# MP2 dispersion equals uncoupled Hartree–Fock dispersion

## Result

Hartree atomic units are used. For two neutral, spherical atoms A and B a distance $R$ apart, the interaction energy of second-order Møller–Plesset theory (MP2) tends to $-C_6^{\rm MP2}/R^6$, with

$$C_6^{\rm MP2}=\frac{3}{\pi}\int_0^\infty \alpha_A^{\rm UC}(\mathrm iu)\,\alpha_B^{\rm UC}(\mathrm iu)\,du, \tag{1}$$

$$\alpha^{\rm UC}(\mathrm iu)=2\sum_{ia}\frac{\Delta_{ia}\,z_{ia}^2}{\Delta_{ia}^2+u^2},\qquad \Delta_{ia}=\varepsilon_a-\varepsilon_i . \tag{2}$$

Here $i$ and $a$ run over the real occupied and virtual spin orbitals of one atom, $\varepsilon$ denotes their energies, and $z_{ia}=\langle i|z|a\rangle$. Equation (2) is the uncoupled Hartree–Fock polarisability: the response of the atom with its Fock operator held fixed.

The true coefficient $C_6$, meaning that of the same Hamiltonian and orbital sets with full correlation, is the same integral over the true polarisabilities. For identical atoms in a one-pole model,

$$\alpha^{\rm UC}(\mathrm iu)=\frac{\alpha_{\rm UC}\,\Delta\varepsilon^2}{\Delta\varepsilon^2+u^2},\qquad \alpha(\mathrm iu)=\frac{\alpha\,\omega^2}{\omega^2+u^2}, \tag{3}$$

where $\Delta\varepsilon$ is the orbital gap, $\omega$ the true excitation energy, and $\alpha_{\rm UC}$ and $\alpha$ the static values. Then

$$r\equiv\frac{C_6^{\rm MP2}}{C_6}=\left(\frac{\alpha_{\rm UC}}{\alpha}\right)^2\frac{\Delta\varepsilon}{\omega}. \tag{4}$$

For metal atoms, $r-1$ is the relative MP2 error in the $R^{-6}$ tail of the metallophilic attraction. MP2 overestimates this tail when $\alpha_{\rm UC}/\alpha>\sqrt{\omega/\Delta\varepsilon}$ and underestimates it when the inequality is reversed.

## Premises

- **P1.** The Hamiltonian consists of a spin-free one-electron operator, nonrelativistic or scalar-relativistic, and the instantaneous Coulomb interaction.
- **P2.** Each atom carries a finite orbital set that is closed under rotations. Products of an orbital on A with one on B, and one-electron matrix elements between them, are set to zero. The charge clouds are treated as separated, so the multipole expansion applies.
- **P3.** Each atom is neutral and has a spherical Hartree–Fock determinant with all $\Delta_{ia}>0$.
- **P4.** Where the true coefficient is concerned, the true ground state of each atom is spherical and nondegenerate at fixed numbers of up and down electrons.

P3 admits closed shells. It also admits a spin-unrestricted determinant with one spin-up $ns$ electron outside closed subshells. The antisymmetrised product of two such determinants is the $M_S=1$ reference taken here for triplet Ag₂ ($n=5$) and Au₂ ($n=6$).

Write $H=H_A+H_B+V$, where $V$ contains all Coulomb terms between the atoms. A neutral spherical atom produces no potential outside itself, and P2 removes exchange between the atoms. The Fock operator of the dimer is therefore $F=F_A+F_B$, its orbitals and orbital energies are the atomic ones, and the Hartree–Fock interaction energy vanishes.

With the $z$ axis along the bond and each dipole operator $\mathbf d$ referred to its own nucleus,

$$V=\frac{1}{R^3}\sum_{\mu=x,y,z}t_\mu\,d^A_\mu d^B_\mu+O(R^{-4}),\qquad (t_x,t_y,t_z)=(1,1,-2), \tag{5}$$

so that $\sum_\mu t_\mu^2=6$. Each $C_6$ is defined as the limit of $-R^6\Delta E$ for $R\to\infty$, with $\Delta E$ the interaction energy.

## First derivation: sorting the double excitations

Single excitations drop out by Brillouin's theorem, and the MP2 correlation energy in canonical spin orbitals is

$$E^{(2)}=-\frac14\sum_{ijab}\frac{[(ia|jb)-(ib|ja)]^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j},$$

where $(ia|jb)$ is the Coulomb energy between the densities $\phi_i\phi_a$ and $\phi_j\phi_b$, summed over spin. By P2 it vanishes unless $i$ and $a$ belong to one atom and $j$ and $b$ belong to one atom. Two classes of terms survive.

Terms with all four orbitals on the same atom add up to the MP2 energies of the free atoms and cancel in $\Delta E$.

The other terms have one occupied and one virtual orbital on each atom. There are two ways to assign $i,j$ to the atoms and two ways to assign $a,b$. The four contributions are equal and cancel the factor $1/4$. With $i,a$ on A and $j,b$ on B, the exchange integral $(ib|ja)$ is zero, leaving

$$\Delta E^{(2)}=-\sum_{ia\in A}\sum_{jb\in B}\frac{(ia|jb)^2}{\Delta_{ia}+\Delta_{jb}}. \tag{6}$$

Orthogonality makes each density $\phi_i\phi_a$ chargeless, so the leading term of the integral is the dipole coupling of (5):

$$(ia|jb)\to R^{-3}\sum_\mu t_\mu\,\mu_{ia}\,\mu_{jb},$$

with $\mu_{ia}$ standing for $x_{ia}$, $y_{ia}$ or $z_{ia}$. The pairs $ia$ that connect two given subshells share one gap, and their sum of $\mu_{ia}\nu_{ia}$ is a rotationally invariant tensor, equal to $\delta_{\mu\nu}\sum z_{ia}^2$. Cross terms in the square thus vanish, and the diagonal terms supply the factor $\sum t_\mu^2=6$:

$$C_6^{\rm MP2}=6\sum_{ia\in A}\sum_{jb\in B}\frac{z_{ia}^2\,z_{jb}^2}{\Delta_{ia}+\Delta_{jb}}. \tag{7}$$

To separate the atoms, take positive $p\ne q$ and use partial fractions:

$$\int_0^\infty\frac{du}{(p^2+u^2)(q^2+u^2)}=\frac{1}{q^2-p^2}\left(\frac{\pi}{2p}-\frac{\pi}{2q}\right)=\frac{\pi}{2pq(p+q)}.$$

The final form extends to $p=q$ by continuity. Hence

$$\frac1{p+q}=\frac2\pi\int_0^\infty\frac{p}{p^2+u^2}\,\frac{q}{q^2+u^2}\,du .$$

Insert this into (7) with $p=\Delta_{ia}$ and $q=\Delta_{jb}$. Each atomic sum becomes $\alpha^{\rm UC}(\mathrm iu)/2$, and the prefactor is $6\cdot(2/\pi)\cdot(1/4)=3/\pi$. This proves (1).

For the true coefficient, apply second-order perturbation theory in $V$ to the true atomic eigenstates. Terms in which one atom stays in its ground state vanish, because by P4 that atom produces no potential. The rest has the form (7), with true excitation energies and transition moments, and the same steps give the integral over true polarisabilities.

With one pole, (2) and (3) give $\sum z_{ia}^2=\alpha_{\rm UC}\Delta\varepsilon/2$. Equation (7) and its true counterpart become

$$C_6^{\rm MP2}=\tfrac34\,\alpha_{\rm UC}^2\,\Delta\varepsilon,\qquad C_6=\tfrac34\,\alpha^2\omega, \tag{8}$$

and their quotient is (4).

## Second derivation: dipole fluctuations in imaginary time

The Møller–Plesset series is the expansion in $\lambda$ of the ground-state energy of $F+\lambda(H-F)$. Since $F=F_A+F_B$, this operator is

$$H(\lambda)=H_A(\lambda)+H_B(\lambda)+\lambda V,\qquad H_A(\lambda)=F_A+\lambda(H_A-F_A),$$

and likewise for B. By P1 and P2 it conserves the number of electrons of each spin on each atom, so it acts on a product of two atomic state spaces.

Fix a $\lambda$ at which both atomic ground states are spherical and nondegenerate. Let $M_A$ be $H_A(\lambda)$ minus its ground-state energy, define $M_B$ similarly, and let $|0\rangle$ be the product ground state. Propagation over a long imaginary time $L$ projects out the interaction energy:

$$\Delta E(\lambda)=-\lim_{L\to\infty}\frac1L\ln\langle0|e^{-L(M_A+M_B+\lambda V)}|0\rangle .$$

Expand the logarithm in time-ordered cumulants of $V(\tau)=e^{\tau(M_A+M_B)}Ve^{-\tau(M_A+M_B)}$. The first cumulant, $\langle V\rangle$, is zero for neutral spherical atoms. By (5) the third and higher cumulants are $O(R^{-9})$. The second depends on the difference of its two times, so one time integration cancels $1/L$:

$$\Delta E(\lambda)=-\frac{\lambda^2}{2}\int_{-\infty}^{\infty}\langle\mathcal T\,V(\tau)V(0)\rangle\,d\tau+O(R^{-9}),$$

where $\mathcal T$ denotes time ordering. In the product state the average factorises into atomic averages. Spherical symmetry gives $\langle\mathcal T d_\mu(\tau)d_\nu(0)\rangle=\delta_{\mu\nu}G(\tau)$ for each atom, with

$$G(\tau)=\langle d_z\,e^{-|\tau|M}d_z\rangle .$$

The leading term of the integrand is then $6G_AG_B/R^6$, and

$$C_6(\lambda)=3\lambda^2\int_{-\infty}^\infty G_A(\tau)\,G_B(\tau)\,d\tau . \tag{9}$$

The Fourier transform of $G$ is

$$\tilde G(u)=\int_{-\infty}^\infty e^{\mathrm iu\tau}G(\tau)\,d\tau=\Big\langle d_z\frac{2M}{M^2+u^2}d_z\Big\rangle .$$

To identify it, perturb the atom in real time by $-d_z\mathcal E e^{ut}$, with $u>0$. The first-order Schrödinger equation is solved by $\mathcal E e^{ut}(M-\mathrm iu)^{-1}d_z|0\rangle$. The induced dipole divided by the field is

$$\alpha(\mathrm iu;\lambda)=2\,\mathrm{Re}\,\langle d_z(M-\mathrm iu)^{-1}d_z\rangle=\tilde G(u).$$

Parseval's theorem for these even functions reads $\int_{-\infty}^\infty G_AG_B\,d\tau=\pi^{-1}\int_0^\infty\tilde G_A\tilde G_B\,du$. It turns (9) into

$$C_6(\lambda)=\frac{3\lambda^2}{\pi}\int_0^\infty\alpha_A(\mathrm iu;\lambda)\,\alpha_B(\mathrm iu;\lambda)\,du . \tag{10}$$

At $\lambda=1$ this is the true coefficient. MP2 is the coefficient of $\lambda^2$. The prefactor already carries both powers of $\lambda$, so the polarisabilities must be evaluated at $\lambda=0$, where the atomic Hamiltonian is the fixed Fock operator. There $d_z|0\rangle$ is a sum of singly excited determinants with amplitudes $-z_{ia}$, each an eigenvector of $M$ with eigenvalue $\Delta_{ia}$. Thus $\alpha(\mathrm iu;0)$ equals (2), which proves (1). The dependence of the polarisabilities on $\lambda$ enters from order $\lambda^3$ on.

A single pole corresponds to $G(\tau)=\tfrac12\alpha\omega\,e^{-\omega|\tau|}$, for which $3\int G^2d\tau=\tfrac34\alpha^2\omega$. The same integral with $\alpha_{\rm UC}$ and $\Delta\varepsilon$ completes (8), and (4) follows again.

## A model of the triplet dimers

Represent each $ns^1$ atom by one spin-up electron outside a rigid core of unit charge. Assume harmonic binding of frequency $\omega$, and keep four orbitals: $\phi_s\propto e^{-\omega|\mathbf x|^2/2}$, $\phi_{p_z}=\sqrt{2\omega}\,z\,\phi_s$ and its two partners. The true excitation energy is $\omega$, and $z_{sp}^2=1/(2\omega)$.

Symmetry makes these orbitals the Hartree–Fock orbitals too. Coulomb and exchange terms cancel for the occupied orbital. A spin-up virtual orbital is raised by $g=J_{sp}-K_{sp}$, where $J_{sp}=(ss|pp)$ and $K_{sp}=(sp|ps)$. Hence $\Delta\varepsilon=\omega+g$.

The densities $\phi_s^2$, $\phi_{p_z}^2$ and $\phi_s\phi_{p_z}$ have Fourier transforms $e^{-k^2/4\omega}$ times $1$, $1-k_z^2/2\omega$ and $\mathrm ik_z/\sqrt{2\omega}$, respectively. A Coulomb integral is $2/\pi$ times the integral over $k$ of the angle-averaged product of one transform with the conjugate of the other. Therefore

$$g=\frac2\pi\int_0^\infty\Big(1-\frac{k^2}{3\omega}\Big)e^{-k^2/2\omega}\,dk=\frac23\sqrt{\frac{2\omega}{\pi}} .$$

Both polarisabilities contain the same transition moment, so $\alpha=1/\omega^2$ and $\alpha_{\rm UC}=1/(\omega\,\Delta\varepsilon)$. Equation (4) reduces to

$$r=\frac{\omega}{\omega+g}<1 .$$

MP2 underestimates the attraction in this model. A relativistic contraction of the $s$ orbital is represented by a larger $\omega$, which lowers $C_6=3/(4\omega^3)$ and raises $r$, since $g/\omega\propto\omega^{-1/2}$.

The table uses two assumed values of $\omega$. Its entries, in atomic units, belong to the model and are not data for silver or gold.

| Quantity | Diffuse atom | Contracted atom |
|---|---|---|
| $\omega$ (assumed) | 0.15 | 0.20 |
| $\Delta\varepsilon$ | 0.356 | 0.438 |
| $\alpha$ | 44.4 | 25 |
| $\alpha_{\rm UC}$ | 18.7 | 11.4 |
| $C_6$ | 222 | 93.8 |
| $C_6^{\rm MP2}$ | 93.6 | 42.8 |
| $r$ | 0.421 | 0.457 |

The gap of $H_A(\lambda)$ is $\Delta\varepsilon-\lambda g$, so (10) gives $C_6(\lambda)=3\lambda^2z_{sp}^4/(\Delta\varepsilon-\lambda g)$. At $\lambda=1$ its expansion is a geometric series of ratio $g/\Delta\varepsilon=1-r$. The sum through order $m$ recovers the fraction $1-(1-r)^{m-1}$ of $C_6$; at fourth order this is 0.806 for the diffuse atom and 0.840 for the contracted one.

The fraction of $C_6$ recovered through second, third and fourth order is plotted against $\omega$, the only parameter of the model, with the diffuse atom marked at $\omega=0.15$ and the contracted one at $\omega=0.20$. The lowest curve is the MP2 ratio $r$, and each further order closes the same fraction $r$ of the remaining deficit. All three curves rise as the orbital contracts, but they stay below one, so each order underestimates the attraction.

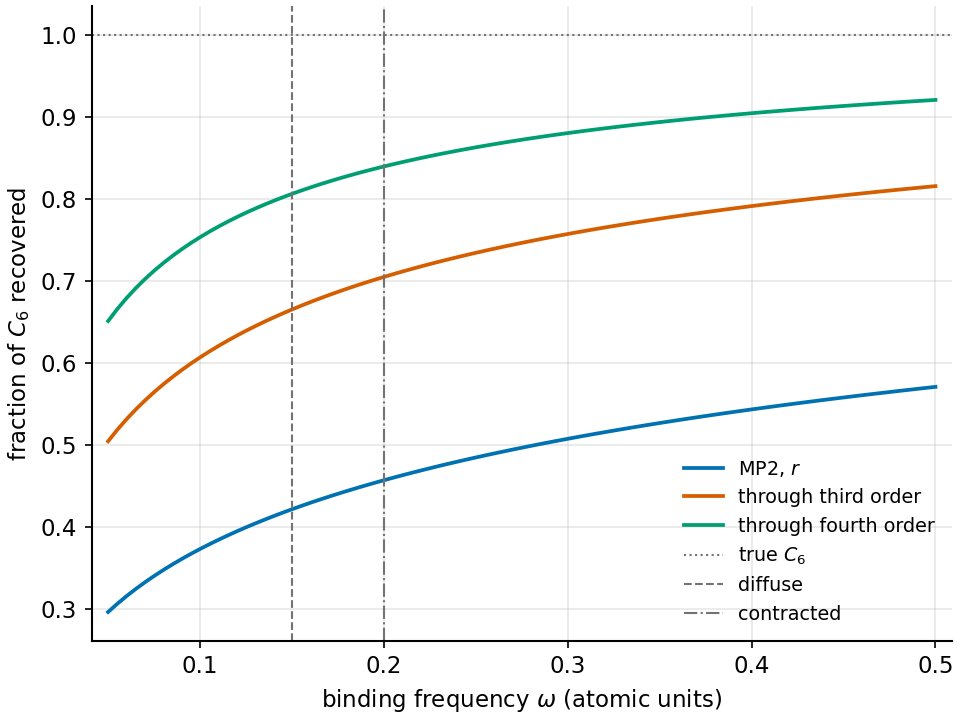

## What each route assumes

**Both routes** use P1–P3 for (1) and add P4 for the true coefficient. Neither uses the form of the kinetic operator, so scalar relativity enters (1) through the gaps and transition moments. Both concern the limit $R\to\infty$ at zero overlap. Equation (4) further requires identical atoms and a single pole in each polarisability.

**The first route** starts from the orbital formula for the MP2 energy, and so assumes canonical orbitals and Brillouin's theorem. It uses P2 integral by integral, to remove charge transfer and exchange, and spherical symmetry subshell by subshell. It treats the MP2 and true coefficients as separate perturbation problems and needs no state at intermediate $\lambda$.

**The second route** starts from the operator $H(\lambda)$. It uses P2 to factorise the state space, and it needs spherical, nondegenerate atomic ground states, so that $G(\tau)$ decays and the energy is analytic in $\lambda$. In a finite orbital set P3 secures this near $\lambda=0$, and P4 secures it at $\lambda=1$. Orbitals enter at the last step, and (10) gives the $R^{-6}$ term at every order of the Møller–Plesset series.